\section*{Why does the Porod ratio give a specific surface without an intensity calibration?}

\textbf{Question.} I have a small-angle X-ray scattering curve of a SiCOH film whose porogen has been removed by an ultraviolet cure. The intensities are in arbitrary units, and I know the porosity $\phi$ from a separate measurement. I want the pore wall area per unit volume, $S/V$, and the formula I have is
\begin{equation*}
\frac{S}{V}=\pi\phi(1-\phi)\,\frac{\lim_{q\to\infty}q^4I(q)}{\int_0^\infty q^2I(q)\,dq}.
\end{equation*}
Where do the fourth power and the factor $\pi$ come from, and what has to be assumed about the shape of the pores? Why does neither the contrast nor the intensity scale appear? And how do I evaluate a limit and an integral to infinity from a curve that covers a finite range of $q$?

\bigskip

\textbf{Answer.} The formula compares two properties of one function, the correlation function of the pore space. Its slope at zero separation is fixed by the wall area and sets the $q^{-4}$ tail. Its value at zero separation is fixed by the porosity and sets the integral. Tail and integral carry the same prefactor, which drops out of their ratio.

\subsection*{1. Premises and conventions}

\begin{enumerate}
\item[(a)] \emph{Single elastic scattering.} The first Born approximation holds, without refraction or absorption. The scattering vector $\mathbf q$ has magnitude $q=(4\pi/\lambda)\sin\theta$, where $\lambda$ is the wavelength and $2\theta$ the scattering angle. A sample of volume $V$ has the amplitude
\begin{equation}
A(\mathbf q)=\int_V\rho(\mathbf x)\,e^{-i\mathbf q\cdot\mathbf x}\,d^3x .
\label{eq:amp}
\end{equation}
Here $\rho$ is the real scattering length density, the electron density times the classical electron radius, and $|A|^2$ is the differential cross section with the polarization factor divided out.

\item[(b)] \emph{Two phases with sharp walls.} The density is a constant $\rho_p$ in the pores and a different constant $\rho_s$ in the skeleton. The contrast is $\Delta\rho=\rho_p-\rho_s$. The indicator $\chi(\mathbf x)$ equals 1 in a pore and 0 in the skeleton.

\item[(c)] \emph{Statistical homogeneity.} Ensemble averages, written $\langle\cdots\rangle$, do not depend on position. The porosity is $\phi=\langle\chi\rangle$, with $0<\phi<1$. The fluctuation $\eta=\chi-\phi$ has the correlation function
\begin{equation}
C(\mathbf r)=\langle\eta(\mathbf x)\,\eta(\mathbf x+\mathbf r)\rangle ,
\label{eq:corr}
\end{equation}
which is taken to be absolutely integrable. The sample is large in every direction, the film thickness included: the limit of large $V$ is taken before that of large $q$.

\item[(d)] \emph{Walls of finite area.} The internal walls are piecewise smooth and have a finite mean area per unit volume, $s=S/V$. As $r\to0$, straight segments of length $r$ that cut the walls more than once contribute $o(r)$ to the mean number of cuts per segment.

\item[(e)] \emph{Directional average.} With scalar arguments, $C(r)$ and $I(q)$ denote averages over all directions of $\mathbf r$ and $\mathbf q$. For a statistically isotropic film any one direction gives this average. For an anisotropic film it has to be formed over the whole sphere.

\item[(f)] \emph{Regularity.} $C(r)$ has three continuous derivatives for $r\ge0$, one-sided at the origin. The function $f(r)=rC(r)$ and its first two derivatives vanish at infinity, and $f'''$ is absolutely integrable.

\item[(g)] \emph{Unknown scale.} After subtraction of the substrate and other backgrounds, the recorded curve is $J(q)=\kappa I(q)$. Here $I$ is the diffuse cross section per unit volume, and $\kappa$ is an unknown positive constant.
\end{enumerate}

\subsection*{2. The intensity is the Fourier transform of $C$}

By (b) and (c), the density is $\rho=\bar\rho+\Delta\rho\,\eta$, with the mean $\bar\rho=\rho_s+\phi\,\Delta\rho$. Insert this in \eqref{eq:amp}, take the squared modulus and average. The cross terms vanish because $\langle\eta\rangle=0$, which leaves
\begin{equation}
\langle|A|^2\rangle=|\langle A\rangle|^2+(\Delta\rho)^2\int_V\!\int_V C(\mathbf x'-\mathbf x)\,e^{-i\mathbf q\cdot(\mathbf x'-\mathbf x)}\,d^3x\,d^3x' .
\label{eq:split}
\end{equation}
The first term is the scattering of a uniform slab of density $\bar\rho$. It contains no information on the pore walls and is excluded from $I$. The second term, divided by $V$, defines $I(\mathbf q)$.

Change variables to $\mathbf r=\mathbf x'-\mathbf x$. At fixed $\mathbf r$, the integral over $\mathbf x$ gives the volume that the sample shares with a copy of itself shifted by $\mathbf r$. The ratio of this volume to $V$ lies between 0 and 1 and tends to 1 as the sample grows. Since $C$ is absolutely integrable, dominated convergence gives
\begin{equation}
I(\mathbf q)=(\Delta\rho)^2\int C(\mathbf r)\,e^{-i\mathbf q\cdot\mathbf r}\,d^3r .
\label{eq:ft}
\end{equation}

Now average over the directions of $\mathbf q$. With $u$ the cosine of the angle between $\mathbf q$ and $\mathbf r$,
\begin{equation}
\frac12\int_{-1}^{1}e^{-iqru}\,du=\frac{\sin qr}{qr}.
\end{equation}
This kernel does not depend on the direction of $\mathbf r$, so the angular part of the $\mathbf r$ integral replaces $C(\mathbf r)$ by $4\pi C(r)$. With $f=rC$,
\begin{equation}
I(q)=\frac{4\pi(\Delta\rho)^2}{q}\int_0^\infty f(r)\sin qr\,dr .
\label{eq:sine}
\end{equation}

\subsection*{3. The value and the slope of $C$ at the origin}

The indicator obeys $\chi^2=\chi$, so its variance is
\begin{equation}
C(0)=\langle\chi^2\rangle-\phi^2=\phi(1-\phi).
\label{eq:czero}
\end{equation}
To find the slope, expand the mean square difference between two points and use \eqref{eq:corr}:
\begin{equation}
\big\langle[\chi(\mathbf x+\mathbf r)-\chi(\mathbf x)]^2\big\rangle=2\,[C(0)-C(\mathbf r)].
\label{eq:diff}
\end{equation}
The squared bracket on the left is 1 if the two points lie in different phases and 0 otherwise. Its mean is therefore the probability that the segment joining them cuts the walls an odd number of times.

Write $\mathbf r=r\,\hat{\mathbf e}$ and consider a wall element of area $dA$ and unit normal $\hat{\mathbf n}$. The starting points $\mathbf x$ whose segments pass through this element fill an oblique prism of base $dA$ and height $r|\hat{\mathbf n}\cdot\hat{\mathbf e}|$. Adding the prisms of all elements and dividing by $V$ gives the mean number of cuts per segment,
\begin{equation}
m(\mathbf r)=\frac rV\Big\langle\int_S|\hat{\mathbf n}\cdot\hat{\mathbf e}|\,dA\Big\rangle .
\end{equation}
For any fixed normal, the average over the directions $\hat{\mathbf e}$ is
\begin{equation}
\frac12\int_0^\pi|\cos\vartheta|\sin\vartheta\,d\vartheta=\frac12 .
\end{equation}
Every wall element thus enters with the same weight, whatever its orientation. The shape of the pores drops out at this step, and the directional average of $m$ is
\begin{equation}
m(r)=\frac{s\,r}{2}.
\label{eq:cuts}
\end{equation}
By (d), the probability of an odd number of cuts differs from this mean by $o(r)$. The directional average of \eqref{eq:diff} then reads $2[C(0)-C(r)]=sr/2+o(r)$, or
\begin{equation}
C(r)=\phi(1-\phi)-\frac{s}{4}\,r+o(r),\qquad C'(0)=-\frac s4 .
\label{eq:slope}
\end{equation}
The argument makes no reference to connectivity, so the walls of closed pores and of open pores count alike in $s$.

\subsection*{4. The Porod law}

Integrate the integral in \eqref{eq:sine} by parts three times. By (f) there are no boundary terms at infinity. At the origin, the first boundary term vanishes because $f(0)=0$, and the second because the sine vanishes there:
\begin{align}
\int_0^\infty f\sin qr\,dr
&=\frac1q\int_0^\infty f'\cos qr\,dr \nonumber\\
&=-\frac1{q^2}\int_0^\infty f''\sin qr\,dr \nonumber\\
&=-\frac{f''(0)}{q^3}-\frac1{q^3}\int_0^\infty f'''\cos qr\,dr .
\label{eq:parts}
\end{align}
Since $f''=2C'+rC''$, equation \eqref{eq:slope} gives $f''(0)=-s/2$. Substitution in \eqref{eq:sine} yields
\begin{equation}
q^4I(q)=2\pi(\Delta\rho)^2s-4\pi(\Delta\rho)^2\int_0^\infty f'''(r)\cos qr\,dr .
\label{eq:remainder}
\end{equation}
Because $f'''$ is absolutely integrable, the last integral tends to zero as $q\to\infty$, by the Riemann--Lebesgue lemma. This proves the Porod law,
\begin{equation}
K\equiv\lim_{q\to\infty}q^4I(q)=2\pi(\Delta\rho)^2\,\frac SV .
\label{eq:porod}
\end{equation}
One power of $1/q$ comes from the directional average. The other three come from the integrations by parts needed to reach the first nonvanishing boundary term, which is the one containing $C'(0)$.

\subsection*{5. The invariant}

By \eqref{eq:sine}, $I(q)/(\Delta\rho)^2$ is the three-dimensional Fourier transform of the spherically symmetric function $C(r)$, which is continuous and integrable. The transform is bounded, and by \eqref{eq:porod} it falls as $q^{-4}$, so it is integrable too. The Fourier inversion theorem therefore applies at every point. At $r=0$ it gives
\begin{equation}
(\Delta\rho)^2C(0)=\frac1{(2\pi)^3}\int_0^\infty I(q)\,4\pi q^2\,dq .
\end{equation}
With \eqref{eq:czero} this becomes
\begin{equation}
Q\equiv\int_0^\infty q^2I(q)\,dq=2\pi^2(\Delta\rho)^2\,\phi(1-\phi).
\label{eq:invariant}
\end{equation}
Rearranging the two phases at fixed porosity and contrast leaves $Q$ unchanged, which is the sense in which it is an invariant.

\subsection*{6. The ratio}

Dividing \eqref{eq:porod} by \eqref{eq:invariant} removes the contrast: $K/Q=s/[\pi\phi(1-\phi)]$. The factor $\pi$ is the quotient of the $2\pi^2$ from Fourier inversion and the $2\pi$ of the Porod law. By (g), the limit and the integral formed from the recorded curve are $K_J=\kappa K$ and $Q_J=\kappa Q$, so $\kappa$ cancels as well. Under premises (a) to (g),
\begin{equation}
\boxed{\;\frac SV=\pi\phi(1-\phi)\,\frac{K_J}{Q_J}
=\pi\phi(1-\phi)\,\frac{\lim_{q\to\infty}q^4J(q)}{\int_0^\infty q^2J(q)\,dq}\;}
\label{eq:result}
\end{equation}
The ratio $K_J/Q_J$ has the dimension of $q$, an inverse length, as an area per volume must. An additive background does not cancel. A constant $B$ left in $J$ adds $Bq^4$ to $q^4J$ and $Bq^3/3$ to the integral taken up to $q$, so that both diverge.

Equation \eqref{eq:cuts} turns $s$ into lengths. A randomly oriented line meets $s/2$ walls per unit length. Each pore chord has two ends, so there are $s/4$ pore chords per unit length, and together they occupy the fraction $\phi$ of the line. The same count applies to the skeleton. The mean chord lengths are therefore
\begin{equation}
\ell_p=\frac{4\phi}{s},\qquad \ell_s=\frac{4(1-\phi)}{s},\qquad
\frac1{\ell_p}+\frac1{\ell_s}=\frac{\pi K_J}{4Q_J}.
\label{eq:chords}
\end{equation}
The last combination follows from the uncalibrated curve without knowledge of $\phi$. To obtain $s$ itself you need the porosity, and for a given curve an error $\delta\phi$ produces, to first order,
\begin{equation}
\frac{\delta s}{s}=\frac{1-2\phi}{\phi(1-\phi)}\,\delta\phi .
\label{eq:sens}
\end{equation}

\subsection*{7. When the tail oscillates}

Premise (f) can be relaxed. Let $f$ and $f'$ stay continuous, but let $f''$ jump by $b=f''(D^+)-f''(D^-)$ at some distance $D$. The last integration by parts in \eqref{eq:parts} must then be done separately on each side of $D$, and $f''(0)$ is replaced by $f''(0)+b\cos qD$. Hence
\begin{equation}
q^4I(q)=K-4\pi(\Delta\rho)^2\,b\cos qD+o(1),
\label{eq:osc}
\end{equation}
where $K$ still stands for $2\pi(\Delta\rho)^2s$.

Identical spherical pores of radius $R$, placed independently with number density $\nu$, are such a case. To first order in $\nu$, $C(r)$ is the probability that both points lie in the same sphere. This is $\nu$ times the volume shared by two spheres whose centres are a distance $r$ apart:
\begin{equation}
C(r)=\nu\Big(\frac{4\pi}{3}R^3-\pi R^2r+\frac{\pi}{12}r^3\Big),\qquad r\le2R,
\end{equation}
and zero beyond. The slope at the origin is $-s/4$ with $s=4\pi R^2\nu$, in agreement with \eqref{eq:slope}. At $D=2R$ the jump is $b=-s/2$, so that $q^4I=K(1+\cos2qR)+o(1)$, which has no limit. The cosine and the $o(1)$ term in \eqref{eq:osc} both average to zero over a growing range of $q$. The intensity is still bounded by a multiple of $q^{-4}$, so \eqref{eq:invariant} stands. Equation \eqref{eq:result} therefore holds with the limit replaced by the mean
\begin{equation}
K_J=\lim_{q\to\infty}\frac1q\int_0^q k^4J(k)\,dk .
\end{equation}

\subsection*{8. A finite range of $q$}

Let the curve be known for $q_1\le q\le q_3$. The limit and the integral require a continuation outside this window, which is an additional premise. For a tail without oscillations, take $J$ to be constant below $q_1$, and take
\begin{equation}
q^4J(q)=K_J-\frac{M}{q^2}
\label{eq:tail}
\end{equation}
from a point $q_2$ inside the window upward, with $M$ a constant. The two readings $P_2=q_2^4J(q_2)$ and $P_3=q_3^4J(q_3)$ fix both constants:
\begin{equation}
K_J=\frac{q_3^2P_3-q_2^2P_2}{q_3^2-q_2^2},\qquad
M=\frac{q_2^2q_3^2\,(P_3-P_2)}{q_3^2-q_2^2}.
\label{eq:fit}
\end{equation}
Integrating the two continuations and adding the part inside the window gives
\begin{equation}
Q_J=\frac{q_1^3J(q_1)}{3}+\int_{q_1}^{q_3}q^2J\,dq+\Big(\frac{K_J}{q_3}-\frac{M}{3q_3^3}\Big).
\label{eq:pieces}
\end{equation}

\subsection*{9. Numerical illustration: a model of the cured SiCOH film}

Take a model film whose wall area is known from its construction. Divide space into convex cells by an isotropic Poisson process of planes, with plane area $2/a$ per unit volume, where $a$ is a length. Declare each cell, independently and with probability $\phi$, to be a pore emptied by the cure. The other cells are skeleton. A face between two cells is a wall with probability $2\phi(1-\phi)$, so
\begin{equation}
s_{\rm model}=\frac{4\phi(1-\phi)}{a}.
\label{eq:smodel}
\end{equation}

By \eqref{eq:cuts}, applied to the planes, the number of planes cutting a segment of length $r$ has the mean $r/a$, and it is Poisson distributed. Two points thus share a cell with probability $e^{-r/a}$. Points in different cells are uncorrelated, so $C(r)=\phi(1-\phi)e^{-r/a}$, which satisfies (f). Segments cut more than once contribute at most $(r/a)(1-e^{-r/a})$ to the mean number of cuts, which satisfies (d). Equation \eqref{eq:sine} gives
\begin{equation}
J(q)=\frac{J_0}{(1+q^2a^2)^2},\qquad J_0=8\pi\kappa(\Delta\rho)^2\phi(1-\phi)\,a^3 .
\label{eq:curve}
\end{equation}
Over the full range of $q$ this curve has $K_J=J_0/a^4$ and $Q_J=\pi J_0/(4a^3)$, and \eqref{eq:result} reproduces \eqref{eq:smodel}. The first two terms of the expansion of $q^4J$ in $1/q^2$ have the form \eqref{eq:tail}.

Assume a porosity $\phi=0.3$, a length $a=1.2$~nm, a skeleton mass density $d_s=1.5$~g/cm$^3$ and a scale $J_0=1000$ in arbitrary units, treated as a pure number. All results below belong to the model with these assumed parameters. Its wall area by construction is $s_{\rm model}=0.700$~nm$^{-1}$.

Now treat \eqref{eq:curve} as a curve recorded from $q_1=0.2$~nm$^{-1}$ to $q_3=5$~nm$^{-1}$, and choose $q_2=4$~nm$^{-1}$. The two tail readings are $P_2=443.0$~nm$^{-4}$ and $P_3=456.5$~nm$^{-4}$. Equation \eqref{eq:fit} gives $K_J=480.7$~nm$^{-4}$ and $M=603$~nm$^{-6}$. The three terms of \eqref{eq:pieces} are as follows.

\begin{center}
\begin{tabular}{lr}
\hline
Range & Contribution to $Q_J$ (nm$^{-3}$)\\
\hline
$q<q_1$ & 2.4\\
$q_1\le q\le q_3$ & 357.3\\
$q>q_3$ & 94.5\\
\hline
Sum & 454.2\\
\hline
\end{tabular}
\end{center}

Equation \eqref{eq:result} then gives
\begin{equation}
\frac SV=\pi\phi(1-\phi)\,\frac{480.7~\mathrm{nm}^{-4}}{454.2~\mathrm{nm}^{-3}}=0.698~\mathrm{nm}^{-1},
\end{equation}
which lies 0.27\% below the value built into the model. The range above the window supplies 21\% of the invariant. Omitting both continuations, that is, using $P_3$ for the limit and the window integral for $Q_J$, would give 0.843~nm$^{-1}$, which is 20\% too high. By \eqref{eq:sens}, an error of 0.02 in the porosity would shift the result by 3.8\%.

The continuation \eqref{eq:tail}, fixed by the readings at $q_2$ and $q_3$, is plotted together with $q^4J$ of the model curve for $a=1.2$~nm and $J_0=1000$. At the end of the window, $q_3=5$~nm$^{-1}$, the curve is still rising and lies 5.3\% below its exact limit $J_0/a^4$. The continuation departs from the curve at small $q$, where it is not used, but follows it closely from $q_2$ upward and tends to a value only 0.33\% below that limit.

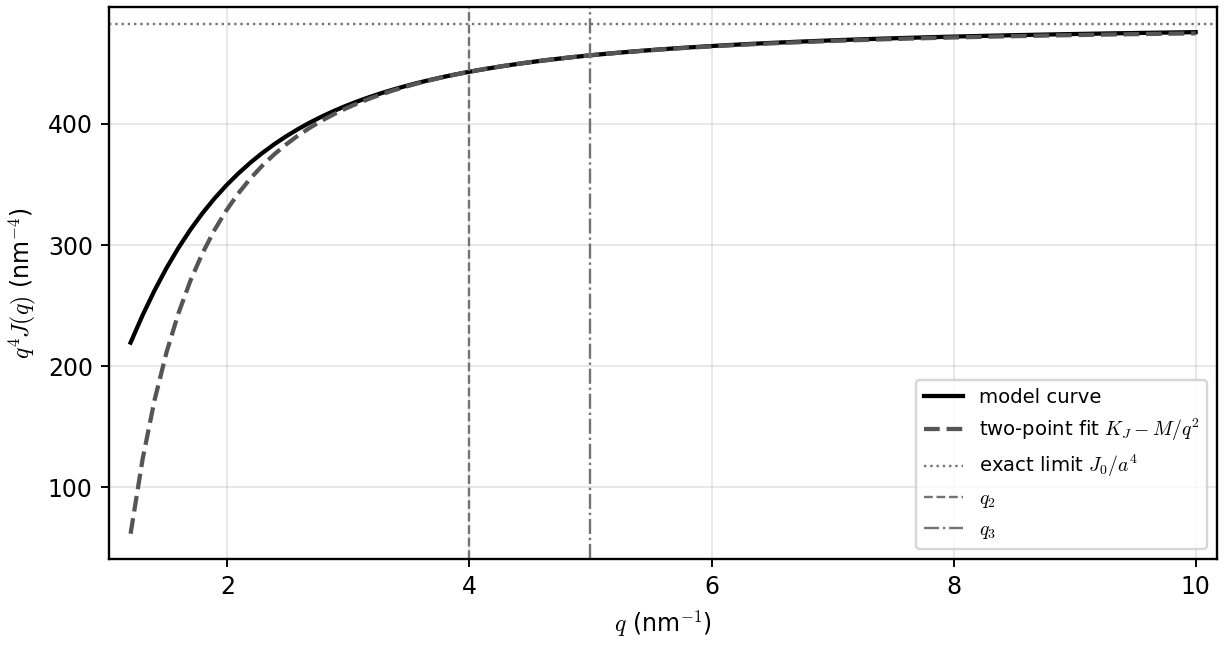

From \eqref{eq:chords}, the mean chord is 1.72~nm in the pores and 4.01~nm in the skeleton. With empty pores the film has the mass density $(1-\phi)d_s$, so the wall area per unit mass of the model film is $s/[(1-\phi)d_s]=665$~m$^2$/g.